# The 2n+1 theorem for a nonlinear stationary functional

## Statement

Let $E(x,g)$ be a real function of a vector $x$ of $N$ real variables and of a real perturbation parameter $g$. It need not be quadratic in $x$ or linear in $g$. There are three premises.

1. $E$ is infinitely differentiable in a neighbourhood of $(x_0,0)$.
2. The point $x_0$ is stationary at $g=0$: the gradient with respect to $x$ vanishes there.
3. The Hessian $H$, the matrix of second derivatives with respect to $x$ at $(x_0,0)$, is invertible. Its eigenvalues may have either sign.

**Conventions.** Subscripts $x$ and $g$ denote partial derivatives, taken at $(x_0,0)$ unless arguments are shown. Each vector written after such a derivative is contracted with one subscript $x$. For example,

$$E_{gxx}\,u\,v=\sum_{i,j}\frac{\partial^3E}{\partial g\,\partial x^i\,\partial x^j}\,u^i v^j .$$

Thus $H=E_{xx}$, $Hu$ is a vector and $H\,u\,v$ is a number. The stationary point at parameter $g$ is $x(g)$, and the stationary value is $\mathcal E(g)=E(x(g),g)$. Derivatives of $\mathcal E$ without an argument are taken at $g=0$. The response of order $k$ is the derivative $x_k=d^kx/dg^k$ at $g=0$, with no factorial absorbed. The truncation of $x(g)$ at order $n$ is

$$x^{[n]}(g)=\sum_{k=0}^{n}\frac{g^k}{k!}\,x_k .$$

**Theorem.** Under premises 1–3 a smooth branch $x(g)$ of stationary points passes through $x_0$, and for every $n\ge0$

$$R_n(g)\equiv E\big(x^{[n]}(g),g\big)-\mathcal E(g)=\frac{g^{2n+2}}{2\,[(n+1)!]^2}\,H\,x_{n+1}\,x_{n+1}+O(g^{2n+3}). \tag{1}$$

Consequently the responses through order $n$ determine the derivatives of the stationary value through order $2n+1$:

$$\mathcal E^{(k)}=\frac{d^k}{dg^k}E\big(x^{[n]}(g),g\big)\Big|_{g=0},\qquad 0\le k\le 2n+1. \tag{2}$$

**Lowest orders.** The first-order response is

$$x_1=-H^{-1}E_{xg}, \tag{3}$$

and the first three derivatives are

$$\mathcal E'=E_g,\qquad \mathcal E''=E_{gg}+E_{gx}\,x_1, \tag{4}$$

$$\mathcal E'''=E_{ggg}+3E_{ggx}\,x_1+3E_{gxx}\,x_1x_1+E_{xxx}\,x_1x_1x_1 . \tag{5}$$

## Proof

### Step 1. The stationary branch

The map $(x,g)\mapsto E_x(x,g)$ is smooth by premise 1 and vanishes at $(x_0,0)$ by premise 2. Its Jacobian with respect to $x$ at that point is $H$, which is invertible by premise 3. These are the conditions of the implicit function theorem. There is therefore an interval around $g=0$ on which

$$E_x\big(x(g),g\big)=0 \tag{6}$$

has a unique solution $x(g)$ near $x_0$, and this solution is infinitely differentiable. All statements below refer to this interval. By Taylor's theorem the truncation error of the variables is

$$\delta_n(g)\equiv x^{[n]}(g)-x(g)=-\frac{g^{n+1}}{(n+1)!}\,x_{n+1}+O(g^{n+2}). \tag{7}$$

### Step 2. The response equations

For $k\ge1$, expand the gradient at the point $x^{[k-1]}=x(g)+\delta_{k-1}$ about $x(g)$. The constant term vanishes by (6), which leaves

$$E_x\big(x^{[k-1]}(g),g\big)=E_{xx}\big(x(g),g\big)\,\delta_{k-1}+O(g^{2k}).$$

The matrix on the right is $H+O(g)$, the vector $\delta_{k-1}$ is given by (7), and $2k\ge k+1$. The right side is therefore $-Hx_k\,g^k/k!+O(g^{k+1})$. Differentiating $k$ times at $g=0$ gives

$$Hx_k=-b_k,\qquad b_k=\frac{d^k}{dg^k}E_x\big(x^{[k-1]}(g),g\big)\Big|_{g=0}. \tag{8}$$

The source $b_k$ is built from $x_0,\dots,x_{k-1}$. The responses thus follow one after another from linear equations with the same matrix $H$, although $E$ is nonlinear. For $k=1$ the truncation is the constant $x_0$, so $b_1=E_{xg}$, and (8) becomes (3).

### Step 3. The error is quadratic in the displacement

Fix $g$, and let $\delta$ be a displacement small enough that the segment from $x(g)$ to $x(g)+\delta$ lies in the neighbourhood of premise 1. Define $\psi(\tau)=E(x(g)+\tau\delta,g)$ for $0\le\tau\le1$. One integration by parts gives

$$\psi(1)-\psi(0)=\int_0^1\psi'(\tau)\,d\tau=\psi'(0)+\int_0^1(1-\tau)\,\psi''(\tau)\,d\tau .$$

By the chain rule $\psi'(0)=E_x(x(g),g)\,\delta$, which is zero by (6). This step uses stationarity at the perturbed parameter $g$, which Step 1 supplies. Since $\psi(0)=\mathcal E(g)$,

$$E\big(x(g)+\delta,g\big)-\mathcal E(g)=\int_0^1(1-\tau)\,E_{xx}\big(x(g)+\tau\delta,g\big)\,\delta\,\delta\;d\tau . \tag{9}$$

No term has been dropped in (9). The nonlinearity of $E$ is contained in the variation of the Hessian along the segment.

### Step 4. Counting orders

Put $\delta=\delta_n(g)$ in (9). Both $x(g)-x_0$ and $\delta_n$ are $O(g)$, so the Hessian in the integrand equals $H+O(g)$, uniformly in $\tau$. The weight $1-\tau$ integrates to $1/2$. Hence

$$R_n(g)=\tfrac12\,H\,\delta_n\delta_n+O\big(g\,|\delta_n|^2\big).$$

By (7) the first term is $g^{2n+2}Hx_{n+1}x_{n+1}/\{2[(n+1)!]^2\}+O(g^{2n+3})$, and the second is $O(g^{2n+3})$. This proves (1).

The function $R_n$ is smooth, being composed of smooth functions. If one of its derivatives of order $k\le2n+1$ were nonzero at $g=0$, the lowest such derivative would give $R_n$ a leading term proportional to $g^k$, in contradiction to (1). All these derivatives therefore vanish, which proves (2).

## Explicit derivatives

### First order, from n = 0

For $n=0$ the variables stay at $x_0$. Equation (2) with $k=1$ gives $\mathcal E'=E_g$, the first part of (4), which is the Hellmann–Feynman theorem for a stationary functional.

### Second and third order, from n = 1

For $n=1$ the point $(x_0+gx_1,\,g)$ moves on a straight line. Differentiation along this line is the operator

$$D=\partial_g+x_1\cdot\partial_x ,$$

in which $x_1$ is a constant vector. The two parts of $D$ commute, so its powers follow from the binomial theorem. Equation (2) with $k=2$ gives

$$\mathcal E''=D^2E=E_{gg}+2E_{gx}\,x_1+H\,x_1x_1 . \tag{10}$$

Contracting $Hx_1=-E_{xg}$ with $x_1$ gives $Hx_1x_1=-E_{gx}x_1$. This cancels one of the two mixed terms and leaves the second part of (4). Equation (2) with $k=3$ gives $\mathcal E'''=D^3E$, and the binomial coefficients $1,3,3,1$ turn this into (5).

The absence of the higher responses can be traced term by term. The chain rule applied three times along the full branch gives

$$\mathcal E'''=D^3E+3\,(E_{xg}+Hx_1)\cdot x_2+E_x\,x_3 .$$

The coefficient of $x_2$ vanishes by (3), and that of $x_3$ by premise 2.

### Fourth and fifth order, from n = 2

Equation (8) with $k=2$ reads

$$Hx_2=-b_2,\qquad b_2=D^2E_x=E_{xgg}+2E_{xxg}\,x_1+E_{xxx}\,x_1x_1 . \tag{11}$$

The truncation $x^{[2]}$ differs from the straight line by $g^2x_2/2$. Expand in this difference, and then expand each coefficient along the line:

$$E\big(x^{[2]},g\big)=\sum_{j=0}^{5}\frac{g^j}{j!}\Big[D^jE+\frac{g^2}{2}(D^jE_x)\,x_2+\frac{g^4}{8}(D^jE_{xx})\,x_2x_2\Big]+O(g^6).$$

The coefficient of $g^4$, multiplied by $4!$, is $D^4E+6\,b_2\cdot x_2+3Hx_2x_2$. By (11), $b_2\cdot x_2=-Hx_2x_2$. The coefficient of $g^5$ is multiplied by $5!$ in the same way. Equation (2) then gives

$$\mathcal E^{(4)}=D^4E-3H\,x_2x_2,\qquad \mathcal E^{(5)}=D^5E+10\,(D^3E_x)\,x_2+15\,(DE_{xx})\,x_2x_2 . \tag{12}$$

## Consequences

### The first error and its sign

If $Hx_{n+1}x_{n+1}\neq0$, equation (1) shows that (2) fails at $k=2n+2$, so the order $2n+1$ cannot be raised under premises 1–3. If $H$ is positive definite and $x_{n+1}\ne0$, then $R_n>0$ for sufficiently small nonzero $g$, and the truncated value lies above the stationary one. If $H$ is indefinite, the order of the error is still governed by (1), but its sign depends on the direction of $x_{n+1}$.

### Even orders are stationary in the highest response

For $n\ge1$, replace $x_n$ by a trial vector $u$, so that $\tilde x(g)=x^{[n-1]}(g)+u\,g^n/n!$. The displacement from the branch is $(u-x_n)\,g^n/n!+O(g^{n+1})$. Insert it in (9), count orders as in Step 4 and differentiate $2n$ times:

$$\frac{d^{2n}}{dg^{2n}}E\big(\tilde x(g),g\big)\Big|_{g=0}=\mathcal E^{(2n)}+\frac12\binom{2n}{n}H\,(u-x_n)(u-x_n). \tag{13}$$

The left side is therefore stationary at $u=x_n$, and minimal there if $H$ is positive definite. For $n=1$ it is the expression (10) with $u$ in place of $x_1$. An error in $x_1$ thus enters (10) quadratically, whereas it enters the shorter form (4) linearly.

### Constraints

Let a smooth function $F(q,g)$ be stationary under smooth constraints $c(q,g)=0$. Introduce one multiplier for each constraint, collected in the vector $\lambda$, and set

$$x=(q,\lambda),\qquad E(x,g)=F(q,g)-\lambda\cdot c(q,g).$$

Stationarity of this Lagrangian in $\lambda$ restores the constraints, so $\mathcal E=F$ on the branch. With $W=E_{qq}$ and the constraint Jacobian $J=\partial c/\partial q$ at the reference point, the Hessian is

$$H=\begin{pmatrix}W&-J^{\mathsf T}\\-J&0\end{pmatrix}.$$

Suppose that the rows of $J$ are linearly independent and that the quadratic form $W$ is nondegenerate on the null space of $J$. Then premise 3 holds. To see this, let $H$ annihilate a vector $(p,\ell)$, so that $Jp=0$ and $Wp=J^{\mathsf T}\ell$. For every $p'$ in the null space of $J$ it follows that $p'\cdot Wp=(Jp')\cdot\ell=0$. Nondegeneracy forces $p=0$, and then $J^{\mathsf T}\ell=0$ forces $\ell=0$.

The theorem therefore applies to the Lagrangian, with $q$ and $\lambda$ both truncated at order $n$. For $F$ itself the result is different. Since $F=E+\lambda\cdot c$, and since $c(q^{[n]},g)=-Jq_{n+1}\,g^{n+1}/(n+1)!+O(g^{n+2})$ by (7),

$$F\big(q^{[n]}(g),g\big)-\mathcal E(g)=-\frac{g^{n+1}}{(n+1)!}\,\lambda_0\cdot Jq_{n+1}+O(g^{n+2}).$$

The multiplier term removes this error of order $n+1$.

## Illustration: a Stoner model of palladium in a magnetic field

### The model

The metal is represented at zero temperature by one rigid parabolic band with $\nu$ carriers per atom and Fermi energy $\varepsilon_F$ in the unpolarised state. The parameters are assumed, so the results belong to the model and are not properties of palladium. The density of states per atom and spin is $\rho(\varepsilon)=\tfrac34\nu\,\varepsilon^{1/2}/\varepsilon_F^{3/2}$.

Let $\nu_\pm=\nu(1\pm\zeta)/2$ count the carriers with moment along and against the field $B$, where $\zeta$ is the polarisation. The interaction energy per atom is $I\nu_+\nu_-$, with Stoner parameter $I$. The field couples to the spins through the energy $-\mu_BB(\nu_+-\nu_-)$, with $\mu_B$ the Bohr magneton, and the model has no orbital coupling.

Each spin band is filled to $\varepsilon_F(1\pm\zeta)^{2/3}$ and has the band energy $\tfrac3{10}\nu\varepsilon_F(1\pm\zeta)^{5/3}$. The interaction is a constant, which is dropped, minus $I\nu^2\zeta^2/4$. In units of $\nu\varepsilon_F$ the energy per atom is then $f(\zeta)-h\zeta$, with

$$f(\zeta)=\tfrac3{10}\big[(1+\zeta)^{5/3}+(1-\zeta)^{5/3}\big]-\tfrac13s\zeta^2,\qquad s=I\rho(\varepsilon_F)=\frac{3I\nu}{4\varepsilon_F},\qquad h=\frac{\mu_BB}{\varepsilon_F}.$$

Equilibrium requires

$$f'(\zeta)=\tfrac12\big[(1+\zeta)^{2/3}-(1-\zeta)^{2/3}\big]-\tfrac23s\zeta=h. \tag{14}$$

Take $0<s<1$ and $|\zeta|<1$. The convexity of $(1+\zeta)^{-1/3}$ gives

$$f''=\tfrac13\big[(1+\zeta)^{-1/3}+(1-\zeta)^{-1/3}\big]-\tfrac23s\;\ge\;\tfrac23(1-s)>0,$$

so a root of (14) is unique.

### A stationary functional of two variables

Take as variables $x=(\mu,w)$, the chemical potential and the exchange field in units of $\varepsilon_F$. The chemical potential is the multiplier that fixes the carrier number. A spin band filled to the reduced energy $y$ has band energy $\tfrac3{10}y^{5/2}$ and holds the fraction $\tfrac12y^{3/2}$ of the carriers, so its grand potential is $\varphi(y)=-\tfrac15y^{5/2}$. Define

$$E(\mu,w,g)=\varphi(y_+)+\varphi(y_-)+\mu+\tfrac12\kappa w^2,\qquad y_\pm=\mu\pm(w+h),\qquad \kappa=\frac{3}{2s}. \tag{15}$$

The field is $B=B_0+\Delta B$, so that $h=h_0+g$ with $h_0=\mu_BB_0/\varepsilon_F$ and $g=\mu_B\Delta B/\varepsilon_F$. For $y_\pm>0$ the functional satisfies premise 1.

Stationarity in $\mu$ gives $y_+^{3/2}+y_-^{3/2}=2$, which allows one to write $y_\pm^{3/2}=1\pm\zeta$. Stationarity in $w$ gives $\kappa w=\zeta$. The relation $y_+-y_-=2(w+h)$ is then (14), so the root of (14) supplies premise 2. Moreover $y_+^{5/2}+y_-^{5/2}=2\mu+2\zeta(w+h)$. Eliminating $\mu$ from (15) with this relation gives $\mathcal E=f(\zeta)-h\zeta$. The stationary value of (15) is thus the Stoner energy.

### Hessian and responses

From here on $y_\pm$ are taken at $g=0$. Define

$$a_\pm=-\varphi''(y_\pm)=\tfrac34y_\pm^{1/2},\qquad A=a_++a_-,\qquad C=a_+-a_-,\qquad \chi_0=A-\frac{C^2}{A}.$$

Differentiation of (15) gives

$$H=\begin{pmatrix}-A&-C\\-C&\kappa-A\end{pmatrix},\qquad E_{xg}=-\begin{pmatrix}C\\A\end{pmatrix},\qquad E_{gg}=-A,\qquad \det H=-A(\kappa-\chi_0).$$

Since $1/\chi_0=\tfrac14(1/a_++1/a_-)$, one has $f''=1/\chi_0-1/\kappa$, and $f''>0$ implies $\kappa>\chi_0$. Hence $\det H<0$: premise 3 holds, and the stationary point is a saddle.

Solving (3) and inserting the result in (4) gives

$$w_1=S-1,\qquad \mu_1=-\frac{C}{A}\,S,\qquad \mathcal E'=-\zeta,\qquad \mathcal E''=-\chi_0S,\qquad S=\frac1{1-\chi_0/\kappa}.$$

Here $S$ is the Stoner enhancement factor at the field $B_0$. For the third derivative put $t_\pm=\varphi'''(y_\pm)=-\tfrac38y_\pm^{-1/2}$ and $r_\pm=\mu_1\pm w_1$. The four terms of (5), in their order, are

$$\mathcal E'''=(t_+-t_-)+3(t_+r_++t_-r_-)+3(t_+r_+^2-t_-r_-^2)+(t_+r_+^3+t_-r_-^3). \tag{16}$$

Their sum is $t_+d_+^3+t_-d_-^3$, where $d_\pm=r_\pm\pm1=Dy_\pm$.

The source in (11) has the components $b_\mu=t_+d_+^2+t_-d_-^2$ and $b_w=t_+d_+^2-t_-d_-^2$, and the solution is

$$w_2=\frac{Cb_\mu/A-b_w}{\kappa-\chi_0},\qquad \mu_2=\frac{b_\mu-Cw_2}{A}.$$

With $e_\pm=\mu_2\pm w_2$, $\varphi^{(4)}=\tfrac3{16}y^{-3/2}$ and $\varphi^{(5)}=-\tfrac9{32}y^{-5/2}$, equation (12) becomes

$$\mathcal E^{(4)}=\sum_\pm\varphi^{(4)}(y_\pm)\,d_\pm^4-3Hx_2x_2,$$

$$\mathcal E^{(5)}=\sum_\pm\Big[\varphi^{(5)}(y_\pm)\,d_\pm^5+10\,\varphi^{(4)}(y_\pm)\,d_\pm^3e_\pm+15\,t_\pm d_\pm e_\pm^2\Big].$$

### Numbers

The assumed parameters are $\nu$ = 0.4, $\varepsilon_F$ = 0.3 eV and $I$ = 0.9 eV, which give $s$ = 0.900. At the reference field $B_0$ = 50 T the reduced field is $h_0$ = 0.00965, and the root of (14) is $\zeta$ = 0.143. The enhancement factor is $S$ = 9.61, and the first-order responses are $\mu_1$ = −0.459 and $w_1$ = 8.61.

These two responses give $\mathcal E''$ = −14.34. The four terms of (16) are 0.0360, 1.97, 25.9 and 100.1, with the sum $\mathcal E'''$ = 128.0. An independent route is to differentiate (14), which gives $d\zeta/dh=1/f''$, and then to differentiate $\mathcal E'=-\zeta$ twice. The results are $\mathcal E''=-1/f''$ = −14.34 and $\mathcal E'''=f'''/(f'')^3$ = 128.0, in agreement with (4) and (5).

The moment per atom is $M=-\nu\varepsilon_F\,d\mathcal E/dB$, so its field derivatives are

$$\frac{d^kM}{dB^k}=-\nu\mu_B\Big(\frac{\mu_B}{\varepsilon_F}\Big)^k\,\mathcal E^{(k+1)}.$$

At $B_0$ the model has $M$ = 0.0570 $\mu_B$, $dM/dB$ = 0.00111 $\mu_B$/T and $d^2M/dB^2$ = −1.91 × 10⁻⁶ $\mu_B$/T². The last quantity is a nonlinear susceptibility obtained from the linear response $x_1$.

The second-order responses are $\mu_2$ = −43.1 and $w_2$ = −76.8. They give $\mathcal E^{(4)}$ = 1.01 × 10⁴ and $\mathcal E^{(5)}$ = −8.43 × 10⁵.

The quadratic forms that enter (1) are $Hx_1x_1$ = 12.8 and $Hx_2x_2$ = −2250. The table compares the errors $R_0$ and $R_1$ with their leading terms. Each error is the functional (15) at the truncated variables minus the Stoner energy at the root of (14) for the field $B_0+\Delta B$. All energies are multiplied by $\nu\varepsilon_F$ and given in eV per atom.

| $\Delta B$ (T) | $R_0$ | $\tfrac12g^2Hx_1x_1$ | $R_1$ | $\tfrac18g^4Hx_2x_2$ |
|---|---|---|---|---|
| 5 | 7.15 × 10⁻⁷ | 7.17 × 10⁻⁷ | −2.85 × 10⁻¹¹ | −2.92 × 10⁻¹¹ |
| 10 | 2.85 × 10⁻⁶ | 2.87 × 10⁻⁶ | −4.45 × 10⁻¹⁰ | −4.68 × 10⁻¹⁰ |
| 20 | 1.13 × 10⁻⁵ | 1.15 × 10⁻⁵ | −6.73 × 10⁻⁹ | −7.49 × 10⁻⁹ |

Doubling the field step from 5 T to 10 T multiplies $R_0$ by 3.99 and $R_1$ by 15.6; the limits for $g\to0$ that follow from (1) are $2^2$ and $2^4$. The error $R_0$ is positive and $R_1$ is negative, because $x_1$ and $x_2$ point along directions of opposite curvature at the saddle. The energy evaluated with the first-order variables is therefore correct through third order in the field step, and at these steps it lies below the stationary value.

On logarithmic axes the errors follow straight lines of slopes 2 and 4, the leading terms in (1), and fall below them only at large field steps, where higher orders in $g$ contribute. The figure shows $R_0$ and $-R_1$ with these leading terms, all multiplied by $\nu\varepsilon_F$, against $\Delta B$ at fixed $B_0$ = 50 T and $s$ = 0.900.

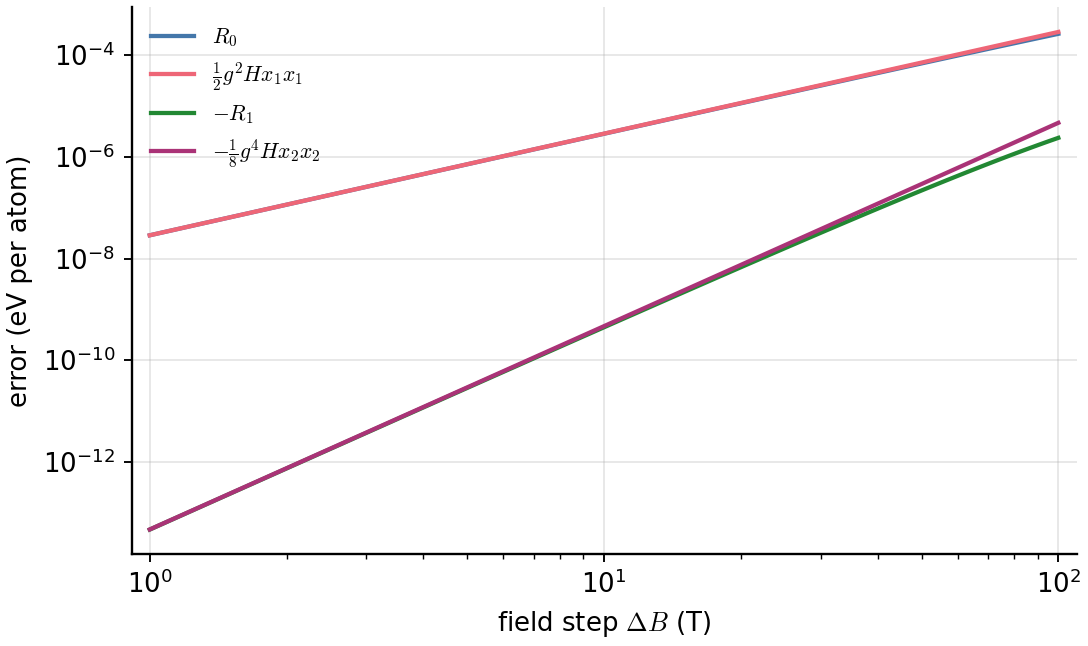

